# Hot-spot temperature on a 4H-SiC substrate when the conductivity depends on temperature

## Question

I have a circular hot spot on the surface of a thick 4H-SiC substrate. It puts a steady power $P$ into the crystal, and far from the spot the crystal stays at $T_0$. With a constant conductivity $k_0$ I would write $T=T_0+PR_0$, where $R_0$ is the thermal resistance. My model conductivity depends on temperature instead:

$$k(T)=k_0\left(\frac{T_0}{T}\right)^n .$$

Can I still use $R_0$, or do I have to solve the nonlinear heat equation from scratch? And can the model run out of steady solutions if I raise the power?

My numbers are $T_0=$ 300 K, $P=$ 10 W and a spot radius $a=$ 0.1 mm. For the conductivity I have assumed $k_0=$ 300 W/(m K) and $n=$ 1.3.

## Answer

You can keep $R_0$. A change of variable, the Kirchhoff transformation, turns the nonlinear problem into the constant-conductivity one. The nonlinearity then enters through one algebraic relation between the new variable and $T$. For $n>1$ that relation also sets an upper limit on the power.

### Premises and conventions

1. The solid is at rest and in a steady state, with no heat source in its interior.
2. Fourier's law holds, $\mathbf q=-k(T)\nabla T$. The conductivity is a scalar, positive and continuous, and depends on position through $T$ alone. I write $k_0=k(T_0)$.
3. The boundary has three parts: a sink held at $T_0$, a heated part, and an insulated remainder.
4. Through the heated part flows the prescribed inward flux $P\,g(\mathbf r)$, with $P>0$, $g\ge 0$ bounded, and $\int g\,dA=1$. Neither $P$ nor $g$ depends on temperature.
5. The body is either bounded, or a half-space in which the condition $T\to T_0$ at large distance takes the place of the sink.

Temperatures are absolute, and $\partial/\partial n$ is the derivative along the outward normal.

### Step 1: the transformation removes $k(T)$

Energy conservation in the steady state reads

$$\nabla\cdot\big(k(T)\nabla T\big)=0 .$$

Define

$$\theta(T)=T_0+\frac{1}{k_0}\int_{T_0}^{T}k(T')\,dT' .$$

This variable has the unit of a temperature. By the fundamental theorem of calculus $d\theta/dT=k(T)/k_0$, so the chain rule gives

$$k_0\nabla\theta=k(T)\nabla T .$$

The heat flux is therefore $-k_0\nabla\theta$, and the heat equation becomes

$$\nabla^2\theta=0 .$$

The boundary conditions transform as follows:

- On the sink, $T=T_0$ gives $\theta=T_0$.
- On the heated part, $k\,\partial T/\partial n=Pg$ gives $k_0\,\partial\theta/\partial n=Pg$.
- On the insulated part, $\partial T/\partial n=0$ gives $\partial\theta/\partial n=0$.

In the half-space, $T\to T_0$ gives $\theta\to T_0$ far away. Every condition is now linear in $\theta$, and together they are the conditions for a body of constant conductivity $k_0$.

### Step 2: the linear problem defines $R_0$

The linear problem has at most one solution. Let $w$ be the difference of two solutions.

- In a bounded body, Green's identity gives $\int|\nabla w|^2dV=\oint w\,(\partial w/\partial n)\,dA=0$, because $w=0$ on the sink and $\partial w/\partial n=0$ elsewhere. So $w$ is constant, and its value on the sink makes it zero.
- In the half-space, $\partial w/\partial n=0$ on the whole surface. The mirror image of $w$ then continues it to a harmonic function in all space that vanishes at infinity. By the maximum principle $w=0$.

Since the problem is linear, $\theta-T_0$ is proportional to $P$:

$$\theta(\mathbf r)=T_0+P\,R_0(\mathbf r). \tag{1}$$

Here $R_0(\mathbf r)$ is the temperature rise at $\mathbf r$ per unit power in the body with constant conductivity $k_0$.

It is not negative. In a bounded body, take $v=\min(R_0,0)$, which vanishes on the sink. Green's identity gives $k_0\int|\nabla v|^2dV=\int g\,v\,dA\le 0$, so $v$ is constant and hence zero. For the half-space, the explicit formula in Step 6 shows the sign. Thus $\theta\ge T_0$ everywhere.

### Step 3: back to the temperature

Inserting the definition of $\theta$ into (1) gives

$$\int_{T_0}^{T(\mathbf r)}k(T')\,dT'=k_0\,P\,R_0(\mathbf r). \tag{2}$$

Because $k>0$, the left side increases strictly with $T$, so (2) has at most one solution $T$ at each point. If it has a finite solution at every point, the resulting field satisfies the original problem, since $k\nabla T=k_0\nabla\theta$ can be read in both directions.

Define the nonlinear thermal resistance as $R=(T-T_0)/P$, and let $\bar k$ be the mean of $k$ over the interval from $T_0$ to $T$. The left side of (2) is $\bar k\,(T-T_0)$, hence

$$R=R_0\,\frac{k_0}{\bar k}. \tag{3}$$

Differentiating (2) with respect to $P$ gives the differential resistance:

$$\frac{dT}{dP}=R_0\,\frac{k_0}{k(T)}. \tag{4}$$

So $R$ contains the mean conductivity between sink and hot-spot temperature, while the response to a small change of power contains the conductivity at the hot-spot temperature.

### Step 4: the power law

Now let $k=k_0(T_0/T)^n$ for all $T\ge T_0$. With $u=T/T_0$ and $x=PR_0/T_0$, equation (2) becomes

$$\int_1^u s^{-n}\,ds=x .$$

**Case $n\neq1$.** The integral is elementary:

$$\frac{u^{1-n}-1}{1-n}=x\quad\Longrightarrow\quad u^{1-n}=1+(1-n)x .$$

Where the right side is positive, taking the root gives

$$\boxed{T=T_0\left[1+(1-n)\frac{PR_0}{T_0}\right]^{1/(1-n)}} \tag{5}$$

For $n<1$ the bracket is at least 1, so a finite temperature exists at every power.

**Case $n=1$.** The integral is $\ln u$, so

$$T=T_0\,e^{PR_0/T_0}. \tag{6}$$

This is also the limit of (5). With $\varepsilon=1-n$, the logarithm of (5) is $\ln u=\ln(1+\varepsilon x)/\varepsilon$, which tends to $x$ as $\varepsilon\to0$.

**Small power.** From (4), $du/dx=u^n$. Differentiating once more gives $d^2u/dx^2=n\,u^{2n-1}$. At $x=0$, where $u=1$, these derivatives are $1$ and $n$. Therefore $u=1+x+\tfrac12 n x^2+O(x^3)$, and

$$R=R_0\left[1+\frac{n}{2}\,\frac{PR_0}{T_0}+O(P^2)\right].$$

For $n>0$ the first correction raises the resistance.

### Step 5: the power limit for $n>1$

For $n>1$ the integral has a finite ceiling:

$$\int_1^u s^{-n}\,ds=\frac{1-u^{-(n-1)}}{n-1}<\frac{1}{n-1}\qquad\text{for every finite }u .$$

Equation (2) therefore has a finite solution at a point exactly when $x<1/(n-1)$ there. A steady state needs a finite temperature at every point, so the point with the largest $R_0(\mathbf r)$ decides. Calling that value $R_{0,\max}$, a steady state exists if and only if

$$\boxed{P\,R_{0,\max}<\frac{T_0}{n-1}\qquad(n>1)} \tag{7}$$

As $P$ approaches the limit from below, the bracket in (5) tends to zero at the hottest point. Its exponent is negative, so the temperature there grows without bound. At the limit and above it there is no steady solution. By Step 1 any such solution would have to obey (1), and (1) would demand a value of $\theta$ that no finite temperature provides.

This conclusion uses the power law at arbitrarily high temperature and a power that does not respond to temperature.

### Step 6: $R_0$ for your hot spot

Model the substrate as a half-space and the hot spot as a disc of radius $a$ on its surface, with uniform flux $P/(\pi a^2)$. The rest of the surface is insulated.

Start with a point source of unit power on the surface. At distance $r$ the linear problem gives the rise

$$\phi(r)=\frac{1}{2\pi k_0 r}.$$

This function is harmonic for $r>0$ and vanishes at infinity. Its gradient is radial, so no heat crosses the surface away from the source. The flow through a hemisphere is $-k_0\phi'(r)\,2\pi r^2=1$, as required.

Superposing such sources over the disc gives

$$R_0(\mathbf r)=\frac{1}{\pi a^2}\int_{\text{disc}}\frac{dA'}{2\pi k_0|\mathbf r-\mathbf r'|},$$

which is positive. At the centre the area element is $2\pi r'\,dr'$, and

$$R_0(0)=\frac{1}{\pi a^2}\int_0^a\frac{2\pi r'\,dr'}{2\pi k_0r'}=\frac{1}{\pi k_0a}. \tag{8}$$

The centre is the hottest point. To see this, take any point of the half-space and its foot point on the surface directly above it.

- Replacing the point by its foot point shortens every distance to the disc or leaves it unchanged, so the integral does not decrease.
- Next, compare the heated disc with an equal disc centred on the foot point. The parts that the two discs do not share have equal areas. In the heated disc's part, distances from the foot point are at least $a$. In the other disc's part they are at most $a$.
- The integral over the heated disc is therefore no larger than the integral over the centred disc, which is the value at the centre in (8).

So $R_{0,\max}=1/(\pi k_0a)$, and the same number serves in (5) and (7).

### Step 7: your numbers

The inputs are $T_0=$ 300 K, $P=$ 10 W, $a=$ 0.1 mm, and the assumed $k_0=$ 300 W/(m K) and $n=$ 1.3. The results below belong to this model substrate.

Equation (8) gives $R_0=$ 10.6 K/W at the centre. The dimensionless load is $x=PR_0/T_0=$ 0.354, and the bracket in (5) is 0.894.

| Quantity at the centre of the spot | Constant $k_0$ | Power law |
|---|---|---|
| Temperature (K) | 406 | 436 |
| Rise above $T_0$ (K) | 106 | 136 |
| Resistance $(T-T_0)/P$ (K/W) | 10.6 | 13.6 |
| Differential resistance $dT/dP$ (K/W) | 10.6 | 17.3 |

The power law multiplies the temperature rise by 1.28. By (3), this is the ratio of $k_0$ to the mean conductivity $\bar k=$ 234 W/(m K) between $T_0$ and the hot-spot temperature.

Compared with a constant conductivity $k_0$, the power law makes the centre of the spot hotter at any nonzero power, and the gap widens as $P$ grows. The figure shows both temperatures against $P$ for fixed $T_0=$ 300 K, $a=$ 0.1 mm, $k_0=$ 300 W/(m K) and $n=$ 1.3. The two curves start with the same slope, then the power-law curve bends upwards while the other stays straight.

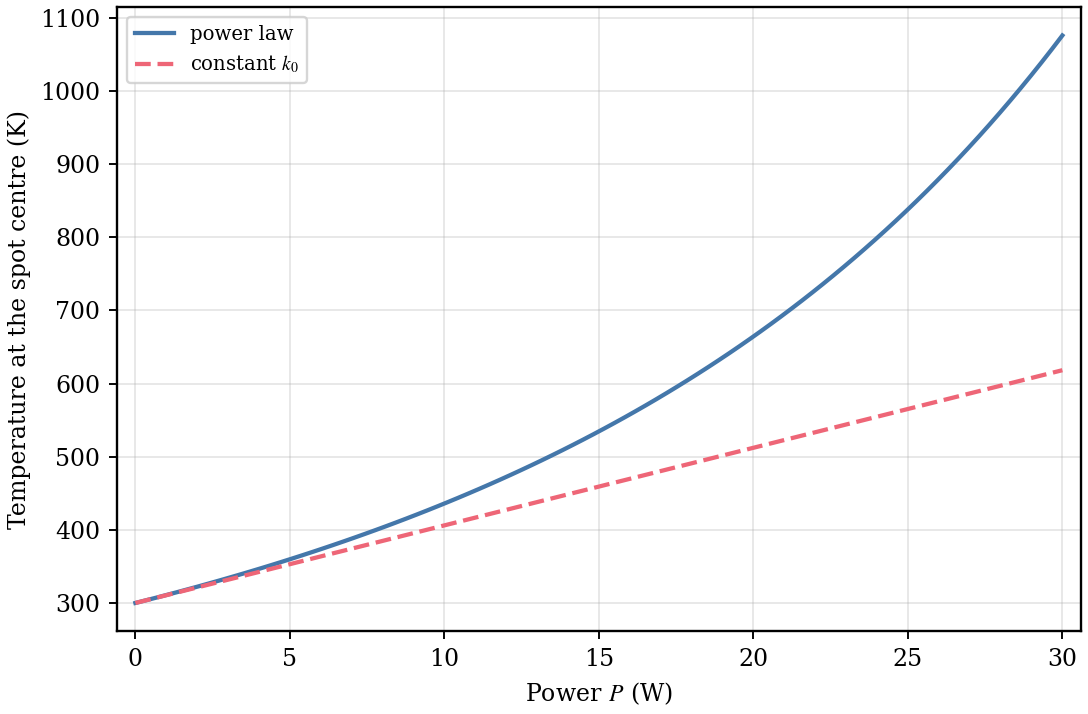

Condition (7) puts the limiting power of the model at $T_0/[(n-1)R_0]=$ 94.2 W. Your 10 W lies below it, so the steady state exists, and its peak temperature is 436 K.